Student: Suppose I stretch an electrode that holds its charge, and its potential moves. Then I charge an electrode that holds its shape, and its surface stress moves. Why should one coefficient describe both responses?

Lecturer: Because both are second derivatives of one free energy. Start with the conventions. The electrode surface has area A₀ in a reference state and area A = A₀(1 + e) after deformation, so e is the area strain. The deformation is the same in both tangential directions. Q is the charge brought to the electrode through the wire, positive when electrons have been withdrawn, and q = Q/A₀ is that charge per reference area. U is the electrode potential against a reference electrode that stands in the same electrolyte and is not strained.

Student: Does q mean the charge of the double layer, or does it include charge spent on adsorption?

Lecturer: It includes both. I count every electron that passes through the wire. The premise is that the surface stays in equilibrium with the electrolyte, and that the electrolyte is a reservoir of fixed temperature, pressure and composition. Then q and e fix the state of the surface, including its adsorbed layer.

Student: Now I want the free energy, with each work term accounted for.

Lecturer: At constant temperature and pressure, the reversible work done on the cell, apart from volume work against that pressure, equals the change of its Gibbs energy. There are two such works. Moving a charge dQ from the reference electrode to our electrode costs U dQ = A₀U dq. Stretching the surface by dA = A₀ de costs f A₀ de, where f is the surface stress, a force per length. Divide by A₀ and call the free energy per reference area ψ:

dψ = U dq + f de.   (1)

Student: The clamps that stretch the electrode also deform the metal beneath the surface. Where is that energy?

Lecturer: It is subtracted. I take the interior of the metal to be neutral, so its elastic energy depends on the strain and not on q. Removing it leaves a state function of q and e, and that remainder is ψ. I also take ψ to depend on the deformation through e alone, so strain normal to the surface does not enter.

Student: Then U and f are the two slopes of ψ.

Lecturer: Yes. Comparing (1) with the total differential of ψ(q, e) gives

U = (∂ψ/∂q) at fixed e,
f = (∂ψ/∂e) at fixed q.

Differentiate the first with respect to e and the second with respect to q. Both operations produce the mixed derivative ∂²ψ/∂q∂e. For a twice continuously differentiable ψ the order of differentiation does not matter, so

(∂U/∂e) at fixed q = (∂f/∂q) at fixed e ≡ ς.   (2)

This is the electrocapillary Maxwell relation. Its coefficient ς has the unit of a potential, because (N/m)/(C/m²) = N m/C = V.

Student: A symmetry of derivatives sounds formal. Can I see it in a system where I can compute U and f separately?

Lecturer: Take a model capacitor on the surface whose plate spacing and permittivity do not change when the area grows. Its capacitance is proportional to the actual area. Per reference area it is c₀(1 + e), with c₀ a constant. Counting q from the uncharged state, we have

U = q/[c₀(1 + e)],
ψ = q²/[2c₀(1 + e)].

The second line is the integral of U over charge, from 0 to q at fixed strain. The uncharged capacitor contributes no stress in this model. Its surface stress follows by differentiating ψ with respect to strain:

f = −q²/[2c₀(1 + e)²].

Now evaluate both sides of (2). The strain derivative of U is −q/[c₀(1 + e)²], and the charge derivative of f is also −q/[c₀(1 + e)²].

Student: You obtained f from ψ, so the agreement was built in. What would go wrong if f were different?

Lecturer: Energy would depend on the path. Go from the uncharged, unstrained state to charge q and strain e in two ways. If you charge first and stretch afterwards, the work is

q²/(2c₀) − (q²/2c₀)[1 − 1/(1 + e)] = q²/[2c₀(1 + e)].

If you stretch first, no work is done on the uncharged capacitor, and charging it then costs q²/[2c₀(1 + e)]. The totals agree. Had f violated (2) throughout the region between the two paths with one sign of the mismatch, the two works would differ, and running one path forwards and the other backwards would give net work from a reversible isothermal cycle. The second law forbids that.

Student: In this capacitor, U depends on charge per actual area. If I hold that density fixed, stretching leaves U unchanged. Doesn't that contradict a nonzero ς?

Lecturer: It describes a different experiment. Let σ = q/(1 + e) be the charge per actual area. Holding σ fixed while the area grows requires new charge from the wire, with dq = σ de. Define the capacitance per reference area at fixed strain by C = (∂q/∂U) at fixed e. The chain rule then gives

(∂U/∂e) at fixed σ = ς + σ/C.   (3)

For the capacitor, C = c₀(1 + e), so σ/C = q/[c₀(1 + e)²]. It cancels ς and leaves zero, as you say. An electrode disconnected from the wire keeps Q, and therefore q, so its potential follows (2).

Student: And if a potentiostat holds U while I stretch?

Lecturer: Then charge flows instead. From the definitions of C and ς,

dU = dq/C + ς de.

Set dU = 0 to obtain

(∂q/∂e) at fixed U = −ςC.   (4)

In the capacitor this is q/(1 + e) = c₀U, the charge taken up by the added area at the held potential.

Student: Next, an adsorption peak. A voltammogram is swept in potential, while (2) holds at fixed charge. How can a fixed-charge derivative locate a peak on a potential axis?

Lecturer: By shifting the charging curve U(q), on which the peak is a marked point. Work to first order in strain and write

ψ(q, e) = ψ₀(q) + f₀(q)e.

Differentiation gives

f = f₀(q),
U = U₀(q) + ς(q)e, with U₀ = dψ₀/dq and ς = df₀/dq.   (5)

Here U₀(q) is the charging curve at zero strain. Sweep the potential at a positive rate v, slowly enough that the surface stays in equilibrium. The current per reference area is dq/dt = (dq/dU)v. It has its peak where dq/dU is largest. On a curve that rises with q, this is where dU/dq is smallest.

Student: But a strain could alter the slope of the curve as well as its height. Then the peak could sit at another charge.

Lecturer: At an imposed strain the slope is

dU/dq = dU₀/dq + e dς/dq.

I now add the premise that ς is constant over the charge range of the peak. The second term vanishes, the slope is the same function of q as before, and the peak stays at its charge qₚ. The potential there has moved by

ΔUₚ = ςe.   (6)

So the peak shift at an imposed area strain is ςe.

Student: Does that give a sign I can interpret?

Lecturer: Suppose charging in the positive direction builds up the adsorbed layer, and suppose ς is negative. Tension, e > 0, then moves the peak to lower potential, so adsorption begins to fill the surface earlier in a positive sweep. Compression moves it to higher potential. By (2), the same negative ς means that building up the layer lowers the surface stress.

Student: In a nanoporous gold actuator nobody clamps the metal. What sets e there?

Lecturer: The surface stress itself strains the solid. For a calculable case, model one piece of the porous metal as a free gold sphere in dilute acid. Its radius is r before the surface stress acts, and neighbouring pieces exert no force on it. Take f to be uniform and isotropic over its surface, and take ψ per reference area to be the same function as on the plane. The solid is linearly elastic with the elastic constants of bulk gold. Pressures are counted from that of the electrolyte.

Student: A stress along the surface pulls sideways. Why does it squeeze the inside?

Lecturer: Because the surface is curved. Consider the part of the surface layer within a polar angle θ of some axis, a spherical cap. The solid underneath, at pressure P, pushes it outward. The axial part of this push is

∫₀^θ P cos u · 2πr² sin u du = πr²P sin²θ.

The rest of the layer pulls on the rim, which has length 2πr sin θ. The pull f per length is tangential, and its inward axial component is f sin θ. The total inward force is therefore 2πrf sin²θ. Equating the two forces gives

P = 2f/r.   (7)

The angle has dropped out, so one uniform pressure balances caps of every size about every axis.

Student: Gold is a cubic crystal, and its stiffness depends on direction. Does the sphere remain a sphere?

Lecturer: Under uniform pressure it does. Try equal linear strain ε along the three cube axes and no shear. Each normal stress is then C₁₁ε + C₁₂ε + C₁₂ε, and it must equal −P. Hence

ε = −P/(C₁₁ + 2C₁₂) = −(1/3)(P/K), with K = (C₁₁ + 2C₁₂)/3.   (8)

The relative volume change is 3ε = −P/K, which identifies K as the bulk modulus. This field satisfies the balance of forces inside the solid and at its surface. For a positive elastic energy, the uniqueness theorem of linear elasticity excludes another strain field under the same surface forces.

Student: So the linear strain is −2f/(3Kr). Is that the e of the Maxwell relation?

Lecturer: Half of it. An area scales as (1 + ε)², so to first order e = 2ε. Combining this with (7) and (8) gives

e = −4f/(3Kr).   (9)

Positive surface stress compresses the sphere, and the strain grows in inverse proportion to the radius.

Student: I'd like a check that doesn't use forces.

Lecturer: Minimise the energy at fixed charge. The ratio of volume to surface is r/3, and the volume strain is 3ε = 3e/2. Per reference area, the bulk elastic energy is therefore

(r/3)(K/2)(3e/2)² = (3Kr/8)e².

Add ψ₀ + f₀e from the surface:

Ψ = ψ₀ + f₀e + (3Kr/8)e².   (10)

The condition dΨ/de = 0 reads f₀ + (3Kr/4)e = 0, which is (9) again. The second derivative 3Kr/4 is positive, so this is a minimum.

Student: Here is my main objection. During a sweep the charge changes, so f changes, so e changes. You derived the peak shift for an imposed strain. Can you insert (9) into (6)?

Lecturer: Not without redoing the slope. Put the equilibrium strain back into (10). The surface term gives −4f₀²/(3Kr), the elastic term gives +2f₀²/(3Kr), and

Ψ(q) = ψ₀(q) − 2f₀(q)²/(3Kr).   (11)

The potential of the free sphere is the charge derivative of this energy:

U(q) = U₀(q) − 4f₀(q)ς/(3Kr) = U₀(q) + ςe(q).   (12)

Student: The energy had a factor 2 and the potential has a factor 4. Is the strain counted twice?

Lecturer: No. The 4 comes from differentiating the square, d(f₀²)/dq = 2f₀ς. You can confirm it from (10): when q changes, e also changes, but dΨ/de = 0 at equilibrium. That contribution drops out, leaving the direct derivative U₀ + ςe.

Student: And the slope?

Lecturer: Differentiate (12), with ς constant:

dU/dq = dU₀/dq − 4ς²/(3Kr).   (13)

The free sphere has a different slope from the clamped surface, but the difference is the same at each charge. Subtracting a constant does not move the position of a minimum. So the peak remains at qₚ, provided the slope there is still positive. With fₚ for the surface stress at the peak charge, its potential shift relative to an unstrained plane is

ΔUₚ = ςe(qₚ) = −4ςfₚ/(3Kr).   (14)

Student: The peak height must then change, even if its charge doesn't.

Lecturer: It does. For nonzero ς, (13) lowers the positive slope, so dq/dU at the peak is larger for the free sphere than for the plane. The extra charge is stored because the solid can relax as it is charged.

Student: So far U₀(q) has been an unspecified curve. Show me one that has a peak.

Lecturer: Take a model layer of equivalent sites. Filling a site releases one electron, as in the step H₂O → OH(adsorbed) + H⁺ + e⁻, where e⁻ denotes the electron. Let qₘ be the charge that fills the layer, per reference area, and let θ = q/qₘ now denote the occupied fraction. I ignore other stored charge and interactions between sites. There are qₘ/F moles of sites per reference area, with F the Faraday constant. Ideal mixing of filled and empty sites gives

ψ₀ = Uₕq + (RTqₘ/F)[θ ln θ + (1 − θ) ln(1 − θ)],

up to a constant. Here R is the gas constant, T the temperature, and Uₕ a constant potential. Since dθ/dq = 1/qₘ,

U₀ = Uₕ + (RT/F) ln[θ/(1 − θ)],
dU₀/dq = RT/[Fqₘθ(1 − θ)].   (15)

The product θ(1 − θ) is largest at θ = 1/2, where it equals 1/4. The slope is smallest there, so the peak lies at half filling and at U₀ = Uₕ.

Student: When does the free sphere keep that peak?

Lecturer: When its smallest slope is positive. Equations (13) and (15) turn this into

4RT/(Fqₘ) > 4ς²/(3Kr).   (16)

Under this condition the whole curve U(q) rises, and the peak lies at half filling with the shift (14).

Student: The actuator stroke should follow from the same coefficient.

Lecturer: Yes. The linear strain is e/2. If the charge changes by Δq within the range of constant ς, the surface stress changes by ςΔq, and (9) gives

Δε = −2ςΔq/(3Kr).   (17)

For negative ς, positive charging lowers f and makes the sphere longer in each direction.

Student: Then give me the numbers for the gold sphere.

Lecturer: Compiled room-temperature values listed by D. N. Blaschke are C₁₁ = 192.44 GPa and C₁₂ = 162.98 GPa. By (8) they give K = 173 GPa. The remaining inputs are assumed parameters of the model: radius r = 5 nm, surface stress at the peak fₚ = 1.5 N/m, coefficient ς = −2 V, and full-layer charge qₘ = 0.4 C/m². The temperature is set to 298 K.

Student: First the pressure and the strain.

Lecturer: From (7), P = 2fₚ/r = 0.600 GPa. From (9), the area strain at the peak is e = −0.231 %. Half of that is the linear strain.

Student: Before you quote a shift, does the peak survive?

Lecturer: In (16), the right side is 2.40 % of the left side. The condition holds, and the peak stays at half filling. Its shift from (14) is

ΔUₚ = ςe = 4.63 mV.

Both ς and e are negative, so the shift is positive: in this model the compressed sphere fills its layer at a higher potential than the unstrained plane.

The peak moves to higher potential and grows taller as the sphere gets smaller. The curves show dq/dU, the current per reference area divided by the sweep rate, against U − Uₕ for the unstrained plane and for free spheres of radius 5 nm and 2 nm. Held fixed are fₚ = 1.5 N/m, ς = −2 V, qₘ = 0.4 C/m², T = 298 K and the elastic constants of gold.

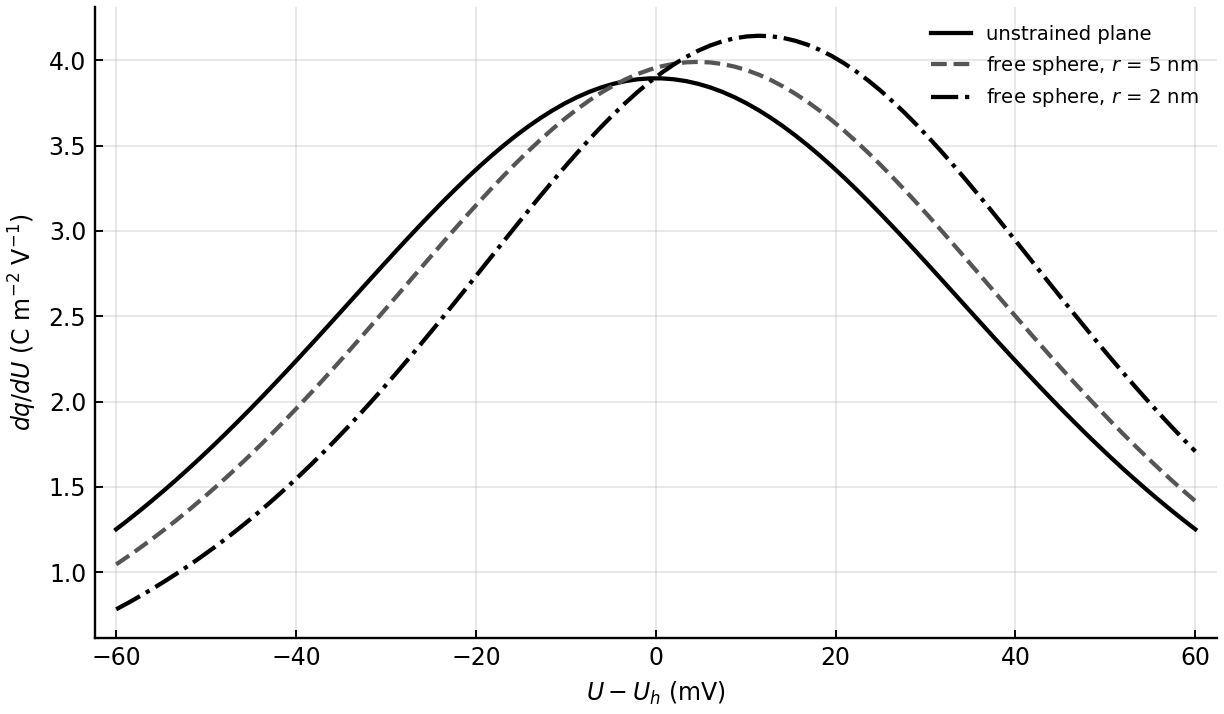

Student: And the stroke?

Lecturer: Charge the layer from one quarter to three quarters full, so Δq = qₘ/2 = 0.200 C/m². The surface stress changes by ςΔq = −0.400 N/m, and (17) gives a linear expansion of 0.0309 %. The coefficient that moves the peak by 4.63 mV also drives this expansion.